ROUNDED EDGES AND THE CONTACT SINGULARITY

A sharp-edged rigid coupon pressed on an elastic pad carries a pressure that grows without bound at its edge. The six problems below derive what a rounded edge does to that pressure. Each contains a pause: write down your prediction before reading the solution.

Premises and conventions

The coupon is a rigid strip, long in one direction, so the deformation is plane strain. The pad is a linear elastic half-plane, the contact is frictionless, and strains are small. The pad's plane modulus is E = Y/(1 − ν²), with Young's modulus Y and Poisson's ratio ν. Pressure p is positive in compression, and the surface displacement u is positive into the pad. PV marks a principal value. The half-plane relation between slope and pressure is then

du/dx = (2/(πE)) PV∫ p(s)/(s − x) ds,

with the integral taken over the contact. It keeps its form when the direction of x is reversed.

PROBLEM 1. The strength of the sharp-edge singularity

A flat coupon with sharp edges at x = ±b carries the load P per unit length. Find A in the edge law p ≈ A/√s, where s is the distance inward from the edge.

Pause and predict: at fixed mean pressure, does a wider coupon have a larger or a smaller A?

Solution. Under a flat, level face du/dx = 0. For |x| < b,

PV∫ ds/[√(b² − s²) (s − x)] = 0, taken from −b to b,

so a pressure proportional to 1/√(b² − x²) meets the condition. Since ∫ dx/√(b² − x²) = π over the face, the load fixes

p(x) = P/[π√(b² − x²)].

Put x = b − s. Then b² − x² = 2bs − s², which tends to 2bs near the edge. Hence

A = P/[π√(2b)].

With mean pressure p₀ = P/(2b) this becomes A = p₀√(2b)/π. The wider coupon has the larger A, in proportion to the square root of its width.

PROBLEM 2. The width law from scaling

Now let the flat face end in an arc of radius q. Contact runs a distance d onto the arc. Let t be the distance inward from the new contact boundary, so that the arc occupies 0 < t < d and the flat face t > d. Take d much smaller than both q and b. The arc is then a parabola to leading order, and the edge region sees a flat face without end, on which p must approach A/√t for t much larger than d. How does d depend on A, q and E?

Pause and predict: if A is multiplied by 8, by what factor does d grow?

Solution. The arc lies (d − t)²/(2q) above the level of the flat face, so in contact u = constant − (d − t)²/(2q). The slope is du/dt = (d − t)/q on the arc and zero on the flat face. The half-plane relation gives

PV∫₀^∞ p(s)/(s − t) ds = (πE/(2q)) (d − t) for t < d, and 0 for t > d.

Measure length in units of d and pressure in units of Ed/q: t = dT, p = (Ed/q) F(T). Then

PV∫₀^∞ F(S)/(S − T) dS = (π/2)(1 − T) for T < 1, and 0 for T > 1.

No parameter is left, so F is one fixed function. Let its far form be F ≈ K/√T with a pure number K. In the original units p ≈ (Ed/q) K √(d/t), and comparison with A/√t gives

A = K E d^(3/2)/q, or d = [Aq/(KE)]^(2/3).

The strip width scales as (Aq/E)^(2/3). Multiplying A by 8 multiplies d by 4.

PROBLEM 3. The pressure under the rounded edge

Find F(T) and the number K.

Pause and predict: what value must the pressure take at the contact boundary T = 0, where the pad leaves a smooth arc?

Solution. Write g(T) for the right-hand side of the scaled equation. The inversion theorem for this integral on a half-line gives the solutions that decay at infinity and are integrable at T = 0:

F(T) = C/√T − [1/(π²√T)] PV∫₀¹ √S g(S)/(S − T) dS.

A net 1/√T term at the boundary is inadmissible. With a negative coefficient it is tension. With a positive coefficient it lifts the free pad surface outside the contact by an amount proportional to the square root of the distance from the boundary. The smooth arc rises there with a finite slope, so the pad would penetrate the coupon.

To remove the term, use

√S/[√T (S − T)] = √T/[√S (S − T)] + 1/(√S√T).

The last part contributes a pure 1/√T term, and C is chosen to cancel it. What remains is

F(T) = −(√T/π²) PV∫₀¹ g(S)/[√S (S − T)] dS, with g(S) = (π/2)(1 − S).

Split (1 − S)/(S − T) = −1 + (1 − T)/(S − T). The two integrals needed are

∫₀¹ dS/√S = 2,
PV∫₀¹ dS/[√S (S − T)] = −L/√T, where L = ln|(1 + √T)/(1 − √T)|.

Therefore

F(T) = (1/(2π)) [2√T + (1 − T)L].

At T = 0 this vanishes: the pressure starts from zero.

For large T, L = 2[T^(−1/2) + T^(−3/2)/3 + …]. The terms in √T cancel, and the bracket tends to (4/3)/√T. So K = 2/(3π), and the strip width is

d = (3π/2)^(2/3) (Aq/E)^(2/3) = 2.81 (Aq/E)^(2/3).

PROBLEM 4. The peak pressure

Locate the maximum of p and find its value.

Pause and predict: does the peak sit on the arc, at the junction T = 1, or on the flat face?

Solution. Let w = √T. Then 2πF = 2w + (1 − w²)L with L = ln|(1 + w)/(1 − w)|, and differentiation gives

d(2πF)/dw = 4 − 2wL.

A stationary point needs wL = 2. On the flat face, w > 1, the series L = 2(1/w + 1/(3w³) + …) shows that wL > 2, so the pressure falls all the way inward. On the arc, w < 1, L = 2 artanh w, and the condition is

w artanh w = 1.

The left side rises steadily from zero without bound, so there is one root, w₁ = 0.8336. The pressure rises before it and falls after it. The peak therefore sits on the arc, at t = w₁²d = 0.695 d from the contact boundary.

At the root L = 2/w₁, so 2πF = 2w₁ + (1 − w₁²)(2/w₁) = 2/w₁. In original units

p_max = Ed/(πq w₁).

Insert d from Problem 3:

p_max = 1.07 A^(2/3) (E/q)^(1/3).

The singularity has been replaced by a finite peak. Making q eight times larger halves the peak and makes the strip four times wider, at fixed A and E.

The plot below shows the scaled pressure F = pq/(Ed) against T = t/d on logarithmic axes, together with the sharp-edge form K/√T; in these units no parameter is left to fix. Toward the contact boundary the sharp-edge form keeps rising, while the pressure under the rounded edge passes its peak just on the arc side of the junction and then falls. Well onto the flat face the two curves merge.

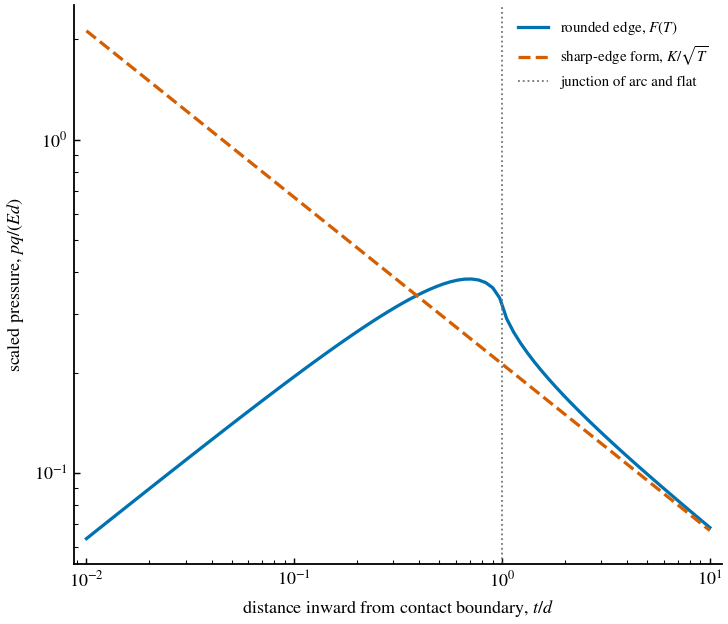

PROBLEM 5. A second route through force balance

Keep the coupon's finite width: a flat face of half-width b, parabolic rounding outside it, and contact out to x = ±a with a = b + d. Relate P to d without solving for the pressure, and recover the width law.

Pause and predict: which weight, multiplied into the slope equation and integrated, would leave the total load?

Solution. Multiply the half-plane relation by x/√(a² − x²) and integrate over the contact. The pressure is bounded and vanishes at ±a, so the order of integration may be exchanged. For |s| < a,

PV∫ x dx/[(s − x)√(a² − x²)] = −π, taken from −a to a.

The pressure side becomes (2/(πE))(−πP) = −2P/E. On the slope side, du/dx = −(x − b)/q for b < x < a, with the opposite sign on the left arc, and zero between. The two arcs contribute equally, so

P = (E/q) ∫ x(x − b)/√(a² − x²) dx, taken from b to a.

Set x = a cos θ and b = a cos φ. The integral is (a²/2)(φ − sin φ cos φ), hence

P = [Eb²/(2q)] (φ − sin φ cos φ)/cos²φ, d = b(1/cos φ − 1).

For small φ the leading terms are P = Eb²φ³/(3q) and d = bφ²/2. Eliminate φ through φ = √(2d/b) and use A = P/[π√(2b)]:

A = 2E d^(3/2)/(3πq).

This is the result of Problem 3, reached from the load alone.

PROBLEM 6. A fused silica coupon with a polished edge

A fused silica coupon, treated as rigid, has a flat face 20 mm wide and a polished edge radius of 1 mm. It is pressed at a mean pressure of 20 kPa, referred to the flat width, on a thick model pad with an assumed plane modulus of 20 MPa. Find the width of the rounded contact strip and the peak pressure.

Pause and predict: does contact reach over most of the polished radius, or over a small part of it?

Solution. Take the steps in order.

Edge strength, from Problem 1 with 2b equal to the flat width:
A = p₀√(2b)/π = 28.5 kPa·√mm.

Strip width, from Problem 3:
d = (3πAq/(2E))^(2/3) = 35.6 µm.

Peak pressure, from Problem 4:
p_max = Ed/(πq w₁) = 272 kPa.

The peak lies 24.7 µm inward from the contact boundary, or 10.9 µm outside the end of the flat face.

Now test the premises. The ratio d/q is 0.036, so contact covers a small part of the radius. At the contact boundary the height of the circular arc differs from that of the parabola by 0.032 %. The ratio d/b is 0.0036. Solving the finite-width force balance of Problem 5 for the same load gives d = 35.5 µm, which differs from the edge formula by 0.083 %.

For polishing, assume Preston's law with a uniform coefficient and a uniform sliding speed, so that the local removal rate is proportional to p. The rate at the pressure peak is then 13.6 times the rate at the mean pressure. The sharp-edge formula would give this ratio no upper limit; the polished radius makes it finite. These numbers belong to the model pad with its assumed modulus. At fixed load and geometry, the strip width scales as E^(−2/3) and the peak pressure as E^(1/3).